# Appendix: Lifetime of an oxide-lined void in a copper line

## System and conventions

A spherical void of radius $r$ lies in a metal line annealed at 600 °C, that is $T=$ 873.15 K, with 0 °C at 273.15 K. Its initial radius is $r_0=$ 30 nm. The void contains no gas, and an oxide lining covers its whole surface. The line is a model of a copper interconnect, and its material parameters are assumed values. The results below are therefore results of the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| free energy per area of the void surface | $\gamma_s$ | 1.7 J/m² |
| volume per atomic site | $\Omega$ | 0.012 nm³ |
| vacancy diffusivity | $D_V$ | 10⁻⁶ cm²/s |
| equilibrium vacancy density | $C_V^*$ | 1.5 × 10¹⁶ cm⁻³ |
| transfer coefficient of the lining | $\kappa$ | 0.01 cm/s |

Densities $C$ count vacancies per volume. A flux density $J$ is positive when vacancies leave the void and enter the metal. The equilibrium density $C_V^*$ refers to metal beside a flat surface.

The following premises hold throughout:

- The metal far from the void is kept at $C_V^*$, and no vacancies are created or destroyed between the void surface and that far region.
- Vacancies are dilute, their diffusion is isotropic, and the metal carries no external stress.
- The lining is a sheet of zero thickness that follows the void surface without storing elastic energy. Its contribution to the surface free energy is included in $\gamma_s$.
- $\gamma_s$ and $\kappa$ are independent of position, radius and time.

The capillary driving force follows from the surface free energy $4\pi r^2\gamma_s$. Its derivative with respect to the void volume is

$$
\frac{d(4\pi r^2\gamma_s)}{d(4\pi r^3/3)}=\frac{2\gamma_s}{r}.
$$

One vacancy that passes from the void into the metal reduces the void volume by $\Omega$. To first order in $\Omega/r^3$ this releases the free energy $2\gamma_s\Omega/r$. The vacancy enters a dilute solution, where its chemical potential relative to the flat-surface equilibrium is $k_BT\ln(C/C_V^*)$. Equating the two gives the density at which metal and void exchange no net vacancies:

$$
C_{\rm eq}(r)=C_V^*\,e^{a/r},\qquad a=\frac{2\gamma_s\Omega}{k_BT}. \tag{1}
$$

The capillary length is $a=$ 3.38 nm, so the exponent at the initial radius is $a/r_0=$ 0.113.

## An attempt that is wrong

**The following calculation is wrong for this void. It ignores the lining, and its lifetime is false.**

The vacancy field around the void is taken as quasi-steady. With $\rho$ the distance from the void centre, the spherically symmetric solution of Laplace's equation that tends to $C_V^*$ far away is

$$
C(\rho)=C_V^*+(C_m-C_V^*)\frac{r}{\rho}, \tag{2}
$$

where $C_m$ is the density in the metal at the void surface. The attempt now sets

$$
C_m=C_{\rm eq}(r). \tag{3}
$$

Fick's law at $\rho=r$ then gives the outward flux density

$$
J=\frac{D_V}{r}\left(C_{\rm eq}-C_V^*\right).
$$

Each vacancy lost reduces the void volume by $\Omega$, hence $dr/dt=-\Omega J$. For small $a/r$ the exponential in equation (1) is linearised, $e^{a/r}-1\to a/r$, and the rate becomes

$$
\frac{dr}{dt}=-\frac{2\gamma_s\Omega^2D_VC_V^*}{k_BT\,r^2}.
$$

Multiplication by $3r^2$ and integration from $r_0$ give the cubic law

$$
r^3=r_0^3-Kt,\qquad K=\frac{6\gamma_s\Omega^2D_VC_V^*}{k_BT}. \tag{4}
$$

Extrapolated to $r=0$, the law yields the lifetime

$$
\tau_0=\frac{r_0^3}{K}=\frac{k_BT\,r_0^3}{6\gamma_s\Omega^2D_VC_V^*}.
$$

With the parameters above, $K=$ 183 nm³/s and $\tau_0=$ 148 s. The attempt concludes that an anneal of 600 s removes the void. **This conclusion is wrong.**

## The symptom

The transfer coefficient $\kappa$ appears nowhere in the answer. A lining with $\kappa=0$, which passes no vacancies at all, would leave $\tau_0$ unchanged. Yet a void that emits no vacancies keeps its volume.

The contradiction remains when the lining leaks. The lining passes a flux density proportional to the departure from equilibrium across it:

$$
J=\kappa\left(C_{\rm eq}-C_m\right). \tag{5}
$$

While vacancies diffuse away from the void, $C_m$ is at least $C_V^*$. The lining can therefore pass no more than

$$
J_{\max}=\kappa\left(C_{\rm eq}-C_V^*\right).
$$

The flux density that the attempt requires exceeds this bound by the factor

$$
\frac{D_V(C_{\rm eq}-C_V^*)/r_0}{\kappa(C_{\rm eq}-C_V^*)}=\frac{D_V}{\kappa r_0}.
$$

In the setting the factor is 33.3. With the linearised density difference, the attempt calls for 5.64 × 10¹⁴ cm⁻² s⁻¹ at the start, while the lining can pass at most 1.69 × 10¹³ cm⁻² s⁻¹.

## The faulty line

The faulty line is equation (3). It places the metal beside the lining in equilibrium with the void. Inserted into equation (5), it gives zero flux through the lining, whereas the diffusion field of the attempt carries a nonzero flux away from the same surface. Vacancies would have to appear at the interface from nowhere.

Equation (2) survives, because it describes the metal and leaves $C_m$ open. Equation (1) also survives, because it defines the equilibrium density and does not claim that the metal attains it. What must be replaced is the value of $C_m$.

## The mended derivation

### Density beside the lining

In the quasi-steady state the flux through the lining equals the diffusion flux into the metal:

$$
\kappa\left(C_{\rm eq}-C_m\right)=\frac{D_V}{r}\left(C_m-C_V^*\right). \tag{6}
$$

The ratio of the two transport coefficients is a length,

$$
\ell=\frac{D_V}{\kappa}.
$$

Division of equation (6) by $\kappa$ and solution for $C_m$ give

$$
C_m=\frac{r\,C_{\rm eq}+\ell\,C_V^*}{r+\ell}.
$$

The excess density in the metal is thus the fraction $r/(r+\ell)$ of the excess that equation (3) assumes. Here $\ell=$ 1 µm, and at $r=r_0$ the fraction is 0.0291.

Substitution into either side of equation (6) yields

$$
J=\frac{D_V\left(C_{\rm eq}-C_V^*\right)}{r+\ell}. \tag{7}
$$

The same result follows from resistances in series. The metal outside the void has the diffusion resistance

$$
\int_r^\infty\frac{d\rho}{4\pi\rho^2D_V}=\frac{1}{4\pi rD_V},
$$

and the lining has the resistance $1/(4\pi r^2\kappa)$. Their sum is $(r+\ell)/(4\pi r^2D_V)$. The density difference divided by this sum is the total current $4\pi r^2J$, in agreement with equation (7).

### Shrinkage law

With $dr/dt=-\Omega J$ and equation (1), the rate for any $a/r$ is

$$
\frac{dr}{dt}=-\frac{\Omega D_VC_V^*\left(e^{a/r}-1\right)}{r+\ell}. \tag{8}
$$

For small $a/r$ the exponential is linearised. Since $K=3a\Omega D_VC_V^*$, the equation separates as

$$
3r(r+\ell)\,dr=-K\,dt.
$$

Integration from $r_0$ at $t=0$ gives

$$
\boxed{\,r^3+\tfrac32\,\ell r^2=r_0^3+\tfrac32\,\ell r_0^2-Kt\,} \tag{9}
$$

The left side increases with $r$ for $r>0$, so equation (9) determines a single positive radius at each time before the right side reaches zero. Extrapolation to $r=0$ gives the lifetime

$$
\boxed{\,\tau=\tau_0\left(1+\frac{3\ell}{2r_0}\right)=\tau_0+\frac{k_BT\,r_0^2}{4\gamma_s\Omega^2\kappa C_V^*}\,} \tag{10}
$$

The second term is the time added by the lining. It does not contain $D_V$, because it measures transfer across the surface alone.

Equation (10) is plotted against $\kappa$ together with its two terms, for $r_0=$ 30 nm and the other parameters held at their values in the setting. The terms are equal at $\kappa=3D_V/(2r_0)=$ 0.500 cm/s. Well below this value $\tau$ follows the time added by the lining, as it does for the assumed lining, and well above it $\tau$ approaches $\tau_0$.

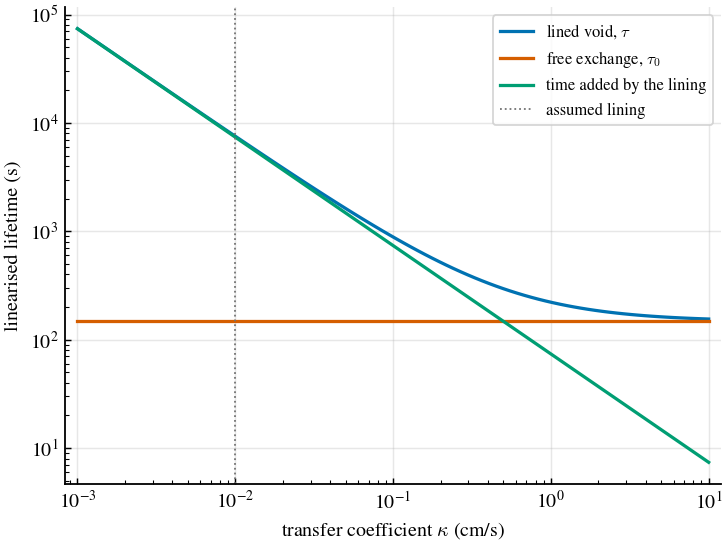

### Limits

For $\ell\to0$ equation (9) becomes the cubic law (4). That law therefore belongs to a void whose surface exchanges vacancies freely, so that diffusion in the metal controls the rate.

For $\ell\gg r_0$ the quadratic terms dominate, and equation (9) becomes

$$
r^2=r_0^2-\frac{4\gamma_s\Omega^2\kappa C_V^*}{k_BT}\,t.
$$

For $\kappa=0$ equation (5) gives $J=0$. The radius then stays at $r_0$, and the lifetime is infinite.

The logarithmic slope of the lifetime distinguishes the two regimes:

$$
\frac{d\ln\tau}{d\ln r_0}=\frac{6(r_0+\ell)}{2r_0+3\ell}.
$$

It falls from 3 for free exchange to 2 for control by the lining. In the setting it equals 2.02.

### Check of the quasi-steady premise

The diffusion field adjusts over a distance $r_0$ in a time of order $r_0^2/D_V=$ 9.00 × 10⁻⁶ s. This is less than one millionth of $\tau_0$, and $\tau$ is longer than $\tau_0$. The relation $dr/dt=-\Omega J$ omits the vacancies left in the newly formed metal. Their share is $\Omega C_m$, which is bounded at the initial radius by $\Omega C_{\rm eq}(r_0)=$ 2.01 × 10⁻⁷.

## Size of the error

Equation (10) gives $\tau=$ 7530 s, against $\tau_0=$ 148 s from the attempt. The linearised lifetime of the lined void is longer by the factor

$$
\frac{\tau}{\tau_0}=1+\frac{3\ell}{2r_0},
$$

which is 51 here. The attempt thus returns 1.96 % of the linearised lifetime with the lining.

The radii from equations (4) and (9) show the same error during the anneal:

| Time (s) | Wrong attempt, $r$ (nm) | Lined void, $r$ (nm) |
|---|---|---|
| 60 | 25.2 | 29.9 |
| 120 | 17.2 | 29.8 |
| 600 | void gone | 28.8 |
| 3600 | void gone | 21.7 |

After the anneal of 600 s, which the attempt considers sufficient, the void keeps 88.4 % of its initial volume.

### Lifetimes without linearisation

The ratio $a/r$ grows as the void shrinks and reaches 1 at $r=a$. The extrapolation to $r=0$ therefore leaves the range of small $a/r$, and the comparison has to be repeated with the full exponential. Equation (8) gives

$$
\tau_{\rm full}=\frac{1}{\Omega D_VC_V^*}\int_0^{r_0}\frac{r+\ell}{e^{a/r}-1}\,dr. \tag{11}
$$

Since $e^u-1>u$ for $u>0$, this lifetime is shorter than the linearised one, both with and without the lining. The continuum description is retained down to $r=0$.

| Void | Linearised lifetime (s) | Lifetime from equation (11) (s) |
|---|---|---|
| free exchange, $\ell=0$ | 148 | 136 |
| lined | 7530 | 6760 |

The ratio of the two full lifetimes is 49.8. The error of the attempt thus comes from the missing lining and persists when the capillary term is treated in full.

### When the lining may be left out

In the linearised model the lining adds less than a fraction $p$ to $\tau_0$ if

$$
\kappa>\frac{3D_V}{2p\,r_0}.
$$

For $p=$ 0.1 and the initial radius above, the bound is 5 cm/s. The assumed lining has $\kappa=$ 0.01 cm/s and lies below it, so its resistance has to be kept. Because the bound varies as $1/r_0$, a smaller void requires a more permeable lining before the cubic law gives its lifetime to the same accuracy.